# Overlay scale error from higher harmonics

**Claim.** Let the asymmetry of a diffraction-based overlay target be $\kappa[\sin x+c\sin(mx)]$. The two-bias formula derived for a pure sine then reports a small overlay with a relative scale error which, to first order in $c$, is

$$
\eta_1=c\left[\frac{m\cos m\delta}{\cos\delta}-\frac{\sin m\delta}{\sin\delta}\right],\qquad \delta=\frac{2\pi d}{P}.
$$

For $m=3$ this equals $-8c\sin^2\delta$.

## 1. Target, signal and conventions

**Geometry.** Two gratings of equal period $P$ lie one above the other, with lines parallel to $y$. The displacement $u$ of the upper grating relative to the lower one counts positive towards $+x$. The value $u=0$ means that line centres coincide.

**Two pads.** The overlay $\Delta$ is the unknown displacement common to both pads. The pads have programmed biases $+d$ and $-d$:

$$
u_+=\Delta+d,\qquad u_-=\Delta-d .
$$

**Phases.** Displacements are expressed as angles in radians:

$$
x=\frac{2\pi u}{P},\qquad \varepsilon=\frac{2\pi\Delta}{P},\qquad \delta=\frac{2\pi d}{P}.
$$

The pads therefore have $x_\pm=\varepsilon\pm\delta$.

**Signal.** With $I_{+1}$ and $I_{-1}$ the intensities of the two first diffraction orders, the asymmetry is

$$
A(u)=I_{+1}(u)-I_{-1}(u).
$$

**Premises.**

1. The gratings are treated as infinite. Each is mirror-symmetric about its line centres. The other layers are planar, and all materials are isotropic.
2. A plane wave of wavelength below $P$ falls at normal incidence from air, linearly polarised along or across the lines. The full intensity of each first order is collected.
3. The pads differ in bias alone and receive equal illumination.
4. The asymmetry contains the fundamental and one harmonic of integer order $m\ge2$, with real constants $\kappa\neq0$ and $c$.
5. $0<\delta<\pi/2$, that is $0<d<P/4$, and $|\varepsilon|<\pi/2$.
6. $m|c|<1$.

## 2. Why the asymmetry is a sine series

**Period.** Moving the upper grating by $P$ restores the stack. Hence $A(u+P)=A(u)$.

**Parity.** Reflect the stack in the plane through a line centre of the lower grating, $x$-coordinate $\to-x$-coordinate.

- The lower grating maps onto itself; the upper one moves from $u$ to $-u$.
- The incident field changes by at most a sign, which leaves intensities unchanged.
- Order $+1$ becomes order $-1$, and the reverse.

Therefore $I_{+1}(u)=I_{-1}(-u)$ and $I_{-1}(u)=I_{+1}(-u)$. Subtraction gives

$$
A(-u)=I_{+1}(-u)-I_{-1}(-u)=I_{-1}(u)-I_{+1}(u)=-A(u).
$$

An odd periodic function that is continuous and piecewise smooth has a Fourier series of sines. Premise 4 retains two of its terms:

$$
A=f(x)=\kappa\left[\sin x+c\sin(mx)\right].
$$

## 3. The sinusoidal two-bias formula

Set $c=0$. The pad signals are $A_\pm=\kappa\sin(\varepsilon\pm\delta)$. The addition theorem gives

$$
A_++A_-=2\kappa\sin\varepsilon\cos\delta,
$$

$$
A_+-A_-=2\kappa\cos\varepsilon\sin\delta .
$$

Premise 5 makes the second expression nonzero. Divide and multiply by $\tan\delta$:

$$
\tan\delta\,\frac{A_++A_-}{A_+-A_-}=\tan\varepsilon .
$$

The amplitude $\kappa$ has cancelled. This motivates the estimator

$$
\hat\varepsilon=\arctan\!\left[\tan\delta\,\frac{A_++A_-}{A_+-A_-}\right],\qquad
\hat\Delta=\frac{P}{2\pi}\hat\varepsilon ,
$$

with the arctangent between $-\pi/2$ and $\pi/2$. For $c=0$ it returns $\hat\varepsilon=\varepsilon$ throughout the range of premise 5.

## 4. Insert the harmonic

Now $c\neq0$, while the estimator stays the same. The pad signals are

$$
A_\pm=\kappa\left[\sin(\varepsilon\pm\delta)+c\sin(m\varepsilon\pm m\delta)\right].
$$

Apply the addition theorem to each term:

$$
A_++A_-=2\kappa\left[\sin\varepsilon\cos\delta+c\sin m\varepsilon\cos m\delta\right],
$$

$$
A_+-A_-=2\kappa\left[\cos\varepsilon\sin\delta+c\cos m\varepsilon\sin m\delta\right].
$$

The sum is odd in $\varepsilon$; the difference is even.

**The denominator at zero overlay.** There

$$
A_+-A_-=2\kappa\sin\delta\,(1+cb),\qquad b=\frac{\sin m\delta}{\sin\delta}.
$$

The finite geometric sum

$$
\frac{\sin m\delta}{\sin\delta}=\sum_{k=0}^{m-1}e^{i(m-1-2k)\delta}
$$

has $m$ terms of modulus one, so $|b|\le m$. Premise 6 then gives $1+cb\ge1-m|c|>0$. The estimator is thus smooth near $\varepsilon=0$. It is also odd there, so its expansion has no constant and no quadratic term:

$$
\hat\varepsilon=S\varepsilon+O(\varepsilon^3),\qquad S=\left.\frac{d\hat\varepsilon}{d\varepsilon}\right|_{\varepsilon=0}.
$$

The harmonic leaves the zero of the overlay scale in place and can change its slope. The relative scale error is defined as

$$
\eta=S-1=\lim_{\Delta\to0}\frac{\hat\Delta-\Delta}{\Delta}.
$$

If $-1<\eta<0$, then $0<S<1$, and a small overlay is reported with the correct sign but too small in magnitude.

## 5. The slope at zero overlay

Use $\sin\varepsilon=\varepsilon+O(\varepsilon^3)$ and $\sin m\varepsilon=m\varepsilon+O(\varepsilon^3)$ in the sum:

$$
A_++A_-=2\kappa\varepsilon\left[\cos\delta+cm\cos m\delta\right]+O(\varepsilon^3).
$$

The difference is its value at zero plus $O(\varepsilon^2)$. Since $\arctan z=z+O(z^3)$,

$$
S=\tan\delta\,\frac{\cos\delta+cm\cos m\delta}{\sin\delta+c\sin m\delta}.
$$

Take $\cos\delta$ out of the numerator and $\sin\delta$ out of the denominator. Their ratio cancels $\tan\delta$:

$$
S=\frac{1+ca}{1+cb},\qquad a=\frac{m\cos m\delta}{\cos\delta},\qquad b=\frac{\sin m\delta}{\sin\delta}.
$$

Subtract one:

$$
\boxed{\;\eta=\frac{c(a-b)}{1+cb}\;}
$$

No expansion in $c$ has been made so far.

## 6. First order in the harmonic content

Write $1/(1+cb)=1-cb/(1+cb)$. Then

$$
\eta=c(a-b)-\frac{c^2b(a-b)}{1+cb}.
$$

At fixed $\delta$ the last term is $O(c^2)$. The first-order scale error is therefore

$$
\boxed{\;\eta_1=c\left[\frac{m\cos m\delta}{\cos\delta}-\frac{\sin m\delta}{\sin\delta}\right]\;}
$$

The two parts have separate origins. The term $ca$ is the relative change of the signal sum per unit overlay. The term $cb$ is the relative change of the signal difference, which the estimator uses to calibrate its sensitivity. The scale error is the mismatch between these changes.

**Several harmonics.** Replace $c\sin mx$ by a finite sum $\sum_m c_m\sin mx$ with $\sum_m m|c_m|<1$. Each step above is linear in the signal up to the final quotient. Hence

$$
S=\frac{1+\sum_m c_m a_m}{1+\sum_m c_m b_m},\qquad
\eta_1=\sum_m c_m(a_m-b_m).
$$

To first order the contributions add with their signs.

## 7. A second route: the slope of the asymmetry curve

Since $f$ is odd, $f(\varepsilon-\delta)=-f(\delta-\varepsilon)$. Near zero overlay,

$$
A_++A_-=f(\delta+\varepsilon)-f(\delta-\varepsilon)=2\varepsilon f'(\delta)+O(\varepsilon^3),
$$

$$
A_+-A_-=f(\delta+\varepsilon)+f(\delta-\varepsilon)=2f(\delta)+O(\varepsilon^2).
$$

It follows that

$$
S=\tan\delta\,\frac{f'(\delta)}{f(\delta)} .
$$

Write $f(\delta)=\kappa\sin\delta\,[1+cb(\delta)]$. Its derivative divided by itself is

$$
\frac{f'(\delta)}{f(\delta)}=\cot\delta+\frac{cb'(\delta)}{1+cb(\delta)} .
$$

Multiplication by $\tan\delta$ gives

$$
\eta=\frac{c\tan\delta\,b'(\delta)}{1+cb(\delta)} .
$$

This agrees with Section 5, because

$$
\tan\delta\,b'(\delta)=\tan\delta\left[\frac{m\cos m\delta}{\sin\delta}-\frac{\sin m\delta\cos\delta}{\sin^2\delta}\right]=a-b .
$$

The form shows what causes the error. A factor $1+cb$ independent of bias would merely rescale $\kappa$, and $\kappa$ cancels. The error comes from the variation of this factor with bias.

**Small bias.** For fixed $m$ and $\delta\to0$, the sine series give

$$
b=m\left[1-\frac{(m^2-1)\delta^2}{6}\right]+O(\delta^4),
$$

$$
b'=-\frac{m(m^2-1)\delta}{3}+O(\delta^3).
$$

With $\tan\delta=\delta+O(\delta^3)$,

$$
\eta_1=-\frac{c\,m(m^2-1)}{3}\,\delta^2+O(c\,\delta^4).
$$

The leading error is quadratic in the bias. At equal $c$ its coefficient grows with harmonic order as $m(m^2-1)$.

## 8. Third harmonic

Set $m=3$ and $\sigma=\sin^2\delta$. The triple-angle formulas are

$$
\sin3\delta=\sin\delta\,(3-4\sigma),\qquad
\cos3\delta=\cos\delta\,(4\cos^2\delta-3)=\cos\delta\,(1-4\sigma).
$$

Thus

$$
a=3(1-4\sigma),\qquad b=3-4\sigma,\qquad a-b=-8\sigma .
$$

The first-order and full slope errors are

$$
\boxed{\;\eta_1=-8c\sin^2\delta\;}\qquad
\eta=-\frac{8c\sin^2\delta}{1+c(3-4\sin^2\delta)} .
$$

The constant parts of $a$ and $b$ are both 3 and cancel, in line with the quadratic small-bias law. For $0<c<1/9$ the numerator of $S$ obeys $1+ca=1+3c(1-4\sigma)>1-9c>0$, so $-1<\eta<0$ and the reported overlay is too small in magnitude near zero. For $c<0$, $\eta>0$ and it is too large in magnitude. The magnitude of $\eta_1$ rises monotonically with bias on $0<\delta<\pi/2$.

How well does the first-order formula follow the full slope error as the bias grows? The figure plots both against $d$ for a model target with $P=$ 600 nm and an assumed third-harmonic coefficient $c=$ 0.05. The first-order formula overstates the magnitude of the error below $d=P/6$ and understates it above; the curves cross there because $3-4\sin^2\delta=0$ makes the denominator of $\eta$ equal to one.

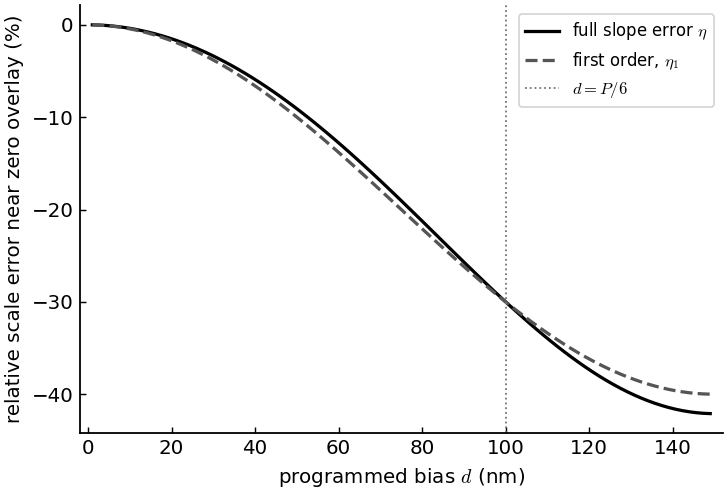

## 9. Third harmonic at finite overlay

The same algebra gives the error without expansion in $\varepsilon$. Let $p=\sin^2\varepsilon$ with $\varepsilon\neq0$. Divide the sum of Section 4 by $2\kappa\sin\varepsilon\cos\delta$ and the difference by $2\kappa\cos\varepsilon\sin\delta$. The triple-angle formulas then yield

$$
\frac{\tan\hat\varepsilon}{\tan\varepsilon}=\frac{1+c(3-4p)(1-4\sigma)}{1+c(1-4p)(3-4\sigma)} .
$$

For the difference between numerator and denominator, set $v=4p$ and $w=4\sigma$ and expand both products:

$$
(3-4p)(1-4\sigma)=(3-v)(1-w)=3-v-3w+vw,
$$

$$
(1-4p)(3-4\sigma)=(1-v)(3-w)=3-3v-w+vw .
$$

Their difference is $2(v-w)=8(p-\sigma)$. Therefore

$$
\frac{\tan\hat\varepsilon}{\tan\varepsilon}-1=
\frac{8c(\sin^2\varepsilon-\sin^2\delta)}{1+c(1-4\sin^2\varepsilon)(3-4\sin^2\delta)} .
$$

**Checks and consequences.**

- As $\varepsilon\to0$, the right side tends to $\eta$ of Section 8.
- At $\varepsilon=\delta$ the error vanishes. There $x_-=0$, so $A_-=0$ and the signal ratio is one, whatever the value of $c$. Oddness gives the same result at $\varepsilon=-\delta$.
- Let $0<c<1/9$. Both products above are at least $-9$, so numerator and denominator are positive. The estimator then has the correct sign. It reports too small a magnitude for $0<|\varepsilon|<\delta$ and too large a magnitude for $\delta<|\varepsilon|<\pi/2$.

One scale factor thus describes the error near zero overlay, while the full error depends on overlay and changes sign where $|\Delta|=d$.

## 10. Numerical illustration

Take a model target with $P=$ 600 nm and $d=$ 20 nm. Its third-harmonic coefficient is assumed to be $c=$ 0.05. The true overlay is set to $\Delta=$ 2 nm. The results belong to this model.

**Bias phase.** $\delta=2\pi d/P=$ 0.209 rad, or 12°. Hence $\sin^2\delta=$ 0.0432.

**Scale error near zero.** The first-order formula gives

$\eta_1=-8c\sin^2\delta=$ −1.73 %.

The denominator of the full slope formula is $1+c(3-4\sin^2\delta)=$ 1.14. Division gives

$\eta=$ −1.51 %.

**Direct simulation.** Insert the phases $\varepsilon\pm\delta$ into the asymmetry and apply the sinusoidal estimator:

| Quantity | Value |
|---|---|
| $A_+/\kappa$ | 0.260 |
| $A_-/\kappa$ | −0.214 |
| Reported overlay $\hat\Delta$ | 1.970 nm |
| Error $\hat\Delta-\Delta$ | −0.0300 nm |
| Relative error at this overlay | −1.50 % |

The simulated relative error differs from the full slope error $\eta$ by 1.0 % of the latter's magnitude. The reported overlay is too small, as Section 9 requires for $0<c<1/9$ and $0<\Delta<d$.